# How do I derive the static-fatigue lifetime of a film from a power-law crack velocity?

## Question

I am modelling an organosilicate film on a substrate. The film is under a constant tensile stress $s$ and contains an edge flaw whose depth is smaller than the film thickness. I take the stress intensity factor to be $K=Ys\sqrt a$, where $a$ is the crack depth, and the crack velocity to be $v=AK^n$ with $n>2$.

How do I get from these two relations to the time to failure? I would like to see every step, including where the condition $n>2$ is used and how the finite film thickness enters. A worked example would help too.

## Answer

Under the premises listed below, the time to failure is

$$
t_f=\frac{2\left[K_i^{\,2-n}-K_c^{\,2-n}\right]}{(n-2)\,A\,Y^2s^2},
$$

where $K_i$ is the stress intensity factor of the initial flaw and $K_c$ is the fracture toughness. The derivation treats the growth law as a differential equation for the crack depth and integrates it with $K$ as the variable.

### Premises and conventions

**1. Geometry.** The film has thickness $h$. A single sharp crack enters from the free surface, perpendicular to it, and has a straight front much longer than $h$. Its depth $a$ is measured from the surface to the tip. At time $t=0$ the depth is $a_i<h$, and the crack then grows in its own plane towards the substrate.

**2. Material and load.** The film is a linear elastic continuum, and the crack is loaded in pure opening (mode I). The stress $s>0$ is the uniform tension normal to the crack plane that the film would carry without the crack. It is applied at $t=0$ and held constant. Growth is quasi-static, so at each instant $K$ has its static value for the current depth.

**3. Stress intensity factor.** Over the depths traversed,

$$
K=Ys\sqrt a \tag{1}
$$

with a constant dimensionless factor $Y>0$. In this convention any factor $\sqrt\pi$ is contained in $Y$. Step 7 replaces the constancy of $Y$ by a weaker premise.

**4. Growth law.** For every $K$ from the initial value up to $K_c$,

$$
v=\frac{da}{dt}=AK^n,\qquad A>0,\quad n>2. \tag{2}
$$

Any threshold for growth is thus taken to lie below the initial $K$. Temperature and chemical environment are fixed, and $A$ and $n$ are constants. The dimension of $A$ is that of a velocity divided by $K^n$.

**5. Failure.** Failure is defined as the moment at which $K$ reaches the constant toughness $K_c$, where slow growth ends.

**6. Ordering of lengths.** By (1), the initial stress intensity factor and the critical depth are

$$
K_i=Ys\sqrt{a_i},\qquad a_c=\left(\frac{K_c}{Ys}\right)^2. \tag{3}
$$

We require $a_i<a_c<h$. The first inequality is equivalent to $K_i<K_c$ and says that the film does not fail on loading. The second says that the critical condition is met while the tip is still inside the film.

### Step 1: Write the lifetime as an integral

Inserting (1) into (2) gives an equation for the depth alone:

$$
\frac{da}{dt}=A\,(Ys)^n\,a^{n/2}. \tag{4}
$$

The right-hand side is positive and increases with $a$. The crack therefore deepens monotonically, and its velocity is at least the initial velocity

$$
v_i=AK_i^{\,n}.
$$

It follows that the crack reaches $a_c$ in a finite time, no longer than $(a_c-a_i)/v_i$.

Because $a(t)$ is strictly increasing with a nonzero derivative, it has an inverse $t(a)$, whose derivative is $dt/da=1/v$. Integrating this derivative from the initial to the critical depth gives

$$
t_f=\int_{a_i}^{a_c}\frac{da}{A\,[K(a)]^n}. \tag{5}
$$

### Step 2: Change the variable from depth to $K$

By (1), $K$ is a smooth and strictly increasing function of $a$ for $a>0$, so it is a valid integration variable. Solving for $a$ and differentiating at constant $Y$ and $s$,

$$
a=\frac{K^2}{Y^2s^2},\qquad da=\frac{2K\,dK}{Y^2s^2}.
$$

By (3), the limits $a_i$ and $a_c$ become $K_i$ and $K_c$. The constants $A$, $Y$ and $s$ can be taken outside the integral, and (5) becomes

$$
t_f=\frac{2}{A\,Y^2s^2}\int_{K_i}^{K_c}K^{1-n}\,dK. \tag{6}
$$

The exponent $1-n$ combines the factor $K^{-n}$ from the reciprocal velocity with one factor $K$ from $da$.

### Step 3: Integrate

For $n\neq2$, an antiderivative of $K^{1-n}$ is $K^{2-n}/(2-n)$. Hence

$$
\int_{K_i}^{K_c}K^{1-n}\,dK=\frac{K_c^{\,2-n}-K_i^{\,2-n}}{2-n}=\frac{K_i^{\,2-n}-K_c^{\,2-n}}{n-2},
$$

where the last form follows on changing the sign of both numerator and denominator. Substitution into (6) gives the lifetime:

$$
\boxed{\,t_f=\frac{2\left[K_i^{\,2-n}-K_c^{\,2-n}\right]}{(n-2)\,A\,Y^2s^2}\,} \tag{7}
$$

For $n>2$ the function $K^{2-n}$ decreases with $K$, so $K_i<K_c$ makes the bracket positive and $t_f>0$. The lifetime tends to zero as $K_i$ approaches $K_c$, in agreement with premise 5. As for dimensions, $K^{2-n}/A$ is $K^2$ divided by a velocity, and $K^2/s^2$ is a length, so (7) is a time.

### Step 4: Separate the initial flaw from the toughness

Take the factor $K_i^{\,2-n}$ out of the bracket in (7). Since $K_i^2=Y^2s^2a_i$ and $AK_i^{\,n}=v_i$,

$$
\frac{K_i^{\,2-n}}{A\,Y^2s^2}=\frac{K_i^2}{Y^2s^2}\,\frac{1}{AK_i^{\,n}}=\frac{a_i}{v_i}.
$$

The lifetime can therefore be written

$$
t_f=\tau\,(1-\varepsilon),\qquad
\tau=\frac{2a_i}{(n-2)\,v_i},\qquad
\varepsilon=\left(\frac{K_i}{K_c}\right)^{n-2}. \tag{8}
$$

The time $\tau$ is fixed by the exponent and by the depth and velocity of the initial flaw. At given $A$ and $n$, the toughness enters through $\varepsilon$ alone. For $n>2$ we have $0<\varepsilon<1$, so $\tau$ is an upper bound on the lifetime. Using $\tau$ in place of $t_f$ overestimates it by the relative amount

$$
\frac{\tau-t_f}{t_f}=\frac{\varepsilon}{1-\varepsilon}.
$$

This bound is what the condition $n>2$ provides. The integration in Step 3 also works for $0<n<2$, but then the term $K_c^{\,2-n}$ grows without limit as $K_c$ increases. For $n=2$ the integrand in (6) is $1/K$, which gives

$$
t_f\big|_{n=2}=\frac{2}{A\,Y^2s^2}\,\ln\frac{K_c}{K_i}.
$$

This is also the limit of (7) as $n\to2$, and it too is unbounded in $K_c$. For $n>2$, by contrast, raising the toughness at fixed $A$, $n$, $Y$, $s$ and $a_i$ cannot extend the life beyond $\tau$.

### Step 5: Find the crack depth as a function of time

Steps 1 to 4 hold equally with any intermediate depth $a$ as the upper limit. Using $K_i/K=(a_i/a)^{1/2}$, the time needed to reach that depth is

$$
t(a)=\tau\left[1-\left(\frac{a_i}{a}\right)^{(n-2)/2}\right]. \tag{9}
$$

Solving for $a$,

$$
a(t)=a_i\left(1-\frac t\tau\right)^{-2/(n-2)},\qquad 0\le t\le t_f. \tag{10}
$$

This can be checked against the growth law. It gives $a(0)=a_i$, and its derivative is

$$
\frac{da}{dt}=\frac{2a_i}{(n-2)\,\tau}\left(1-\frac t\tau\right)^{-n/(n-2)}
=v_i\left(\frac{a}{a_i}\right)^{n/2},
$$

which is (4), because $v_i=A(Ys)^n a_i^{n/2}$.

Equation (9) also shows where the time is spent. If $2a_i\le a_c$, the fraction of the life used in doubling the depth is

$$
\frac{t(2a_i)}{t_f}=\frac{1-2^{-(n-2)/2}}{1-\varepsilon}. \tag{11}
$$

This fraction exceeds $1-2^{-(n-2)/2}$, which approaches one as $n$ increases.

### Step 6: Make the dependence on stress and flaw depth explicit

The stress appears in (7) both in the denominator and inside $K_i$. Inserting $K_i=Ys\sqrt{a_i}$ into (8) collects the two contributions:

$$
\tau=\frac{2\,a_i^{\,1-n/2}}{(n-2)\,A\,Y^n s^n},\qquad
\varepsilon=\left(\frac{s}{s_c}\right)^{n-2},\qquad
s_c=\frac{K_c}{Y\sqrt{a_i}}. \tag{12}
$$

Here $s_c$ is the stress at which the initial flaw would be critical at once.

Now differentiate $\ln t_f=\ln\tau+\ln(1-\varepsilon)$. By (12), $\tau$ is proportional to $s^{-n}a_i^{-(n-2)/2}$ and $\varepsilon$ is proportional to $s^{n-2}a_i^{(n-2)/2}$, so

$$
\frac{\partial\ln t_f}{\partial\ln s}=-n-\frac{(n-2)\,\varepsilon}{1-\varepsilon},\qquad
\frac{\partial\ln t_f}{\partial\ln a_i}=-\frac{n-2}{2\,(1-\varepsilon)}. \tag{13}
$$

For $\varepsilon\ll1$, a plot of $\ln t_f$ against $\ln s$ therefore has slope $-n$, and the lifetime scales with flaw depth as $a_i^{-(n-2)/2}$. Both slopes steepen as $s$ approaches $s_c$.

### Step 7: Allow for the finite thickness

In a film of finite thickness the ratio $a/h$ is a dimensionless variable on which $Y$ can depend. If $Y$ is constant during the early growth and $K$ does not afterwards fall below the value then reached, the effect of the later variation of $Y$ on the lifetime can be bounded without knowing its form.

Keep $Y$ constant up to some depth $a_1$ with $a_i<a_1<a_c$, and write $K_1=Ys\sqrt{a_1}$. Beyond $a_1$, assume merely that $K$ does not fall below $K_1$. Let $t_f'$ be the time at which $K$ reaches $K_c$ or the tip reaches the substrate, whichever happens first.

The time to reach $a_1$ is still given by (9). After that, the crack travels a distance of at most $h-a_1$, at a velocity of at least

$$
v_1=AK_1^{\,n}=v_i\left(\frac{a_1}{a_i}\right)^{n/2}.
$$

Therefore

$$
t(a_1)\le t_f'\le t(a_1)+\frac{h-a_1}{v_1}.
$$

The case of constant $Y$ satisfies the weaker premise too, so $t_f$ from (7) lies in the same interval. The two lifetimes can differ by no more than the width of that interval. Dividing the width by $\tau$ from (8) gives

$$
\frac{|t_f'-t_f|}{\tau}\le\delta,\qquad
\delta=\frac{n-2}{2}\,\frac{h-a_1}{a_i}\left(\frac{a_i}{a_1}\right)^{n/2}. \tag{14}
$$

### Numerical illustration

Take a model organosilicate film with the parameters below. All of them are assumed, so the results belong to the model and are not measured properties of a material. The coefficient of the growth law is specified as $A=v_c/K_c^{\,n}$, where $v_c$ is the velocity that (2) approaches as $K\to K_c$.

| Quantity | Assumed value |
|---|---|
| Film thickness $h$ | 2000 nm |
| Initial flaw depth $a_i$ | 50 nm |
| Tensile stress $s$ | 50 MPa |
| Geometry factor $Y$ | 2 |
| Toughness $K_c$ | 0.06 MPa·m$^{1/2}$ |
| Exponent $n$ | 20 |
| Velocity $v_c$ | 1000 nm/s |

Equation (3) gives $K_i$ = 0.0224 MPa·m$^{1/2}$, which is 0.373 times $K_c$, and a critical depth $a_c$ = 360 nm. Thus $a_i<a_c<h$, as premise 6 requires. By (12), immediate failure would take a stress $s_c$ = 134 MPa.

The initial velocity is $v_i=v_c(K_i/K_c)^n$ = 2.67 × 10⁻⁶ nm/s. Equation (7) then gives

**$t_f$ = 2.08 × 10⁶ s, or 24.1 days.**

The toughness term is $\varepsilon$ = 1.92 × 10⁻⁸, so $t_f$ and $\tau$ agree to better than one part in a million. By (10), the crack is 54.0 nm deep when half of the life has passed. By (11), 99.8 percent of the life is spent in doubling the initial depth.

If the stress is lowered to 40 MPa, the critical depth becomes 562.5 nm, which is still inside the film. The lifetime rises to 1.80 × 10⁸ s. This is a factor of 86.7, in agreement with the $s^{-n}$ scaling of Step 6.

Step 6 is illustrated by plotting the lifetime $t_f$ and its upper bound $\tau$ against the stress on logarithmic axes, for $n$ = 20, $a_i$ = 50 nm and the other parameters as in the table. Over most of the range the two coincide in a straight line of slope $-n$, so the toughness term $\varepsilon$ hardly matters. Only near the right edge, as the stress approaches $s_c$ = 134 MPa, does $t_f$ drop below this line and head towards zero.

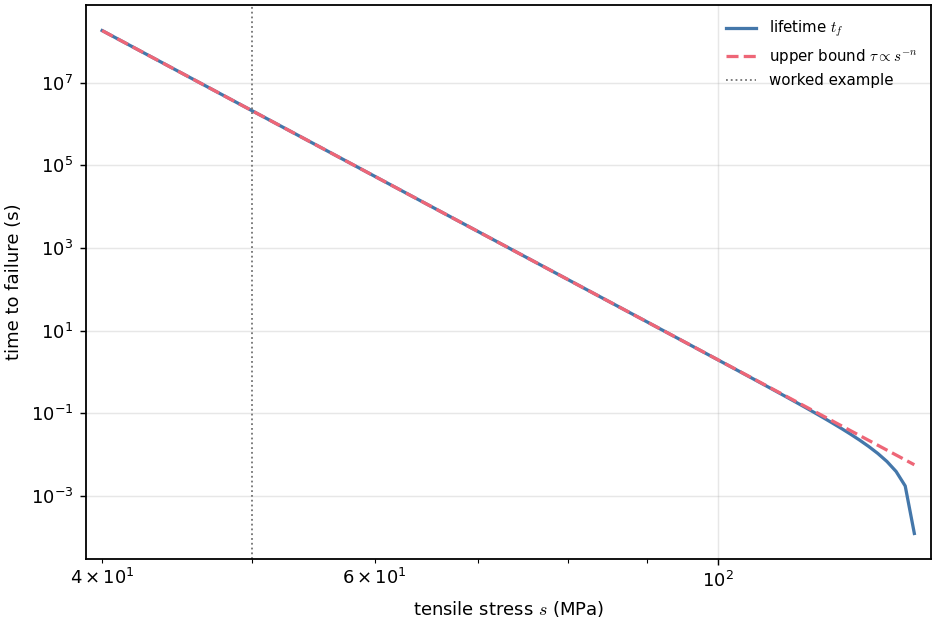

Finally, at the original stress of 50 MPa, suppose that $Y$ is constant up to an assumed depth $a_1$ = 200 nm and that $K$ stays at or above $K_1$ at greater depths. Equation (14) gives $\delta$ = 3.09 × 10⁻⁴. For any such variation of $Y$ in the deeper part of the film, the lifetime of 24.1 days changes by at most 0.031 percent.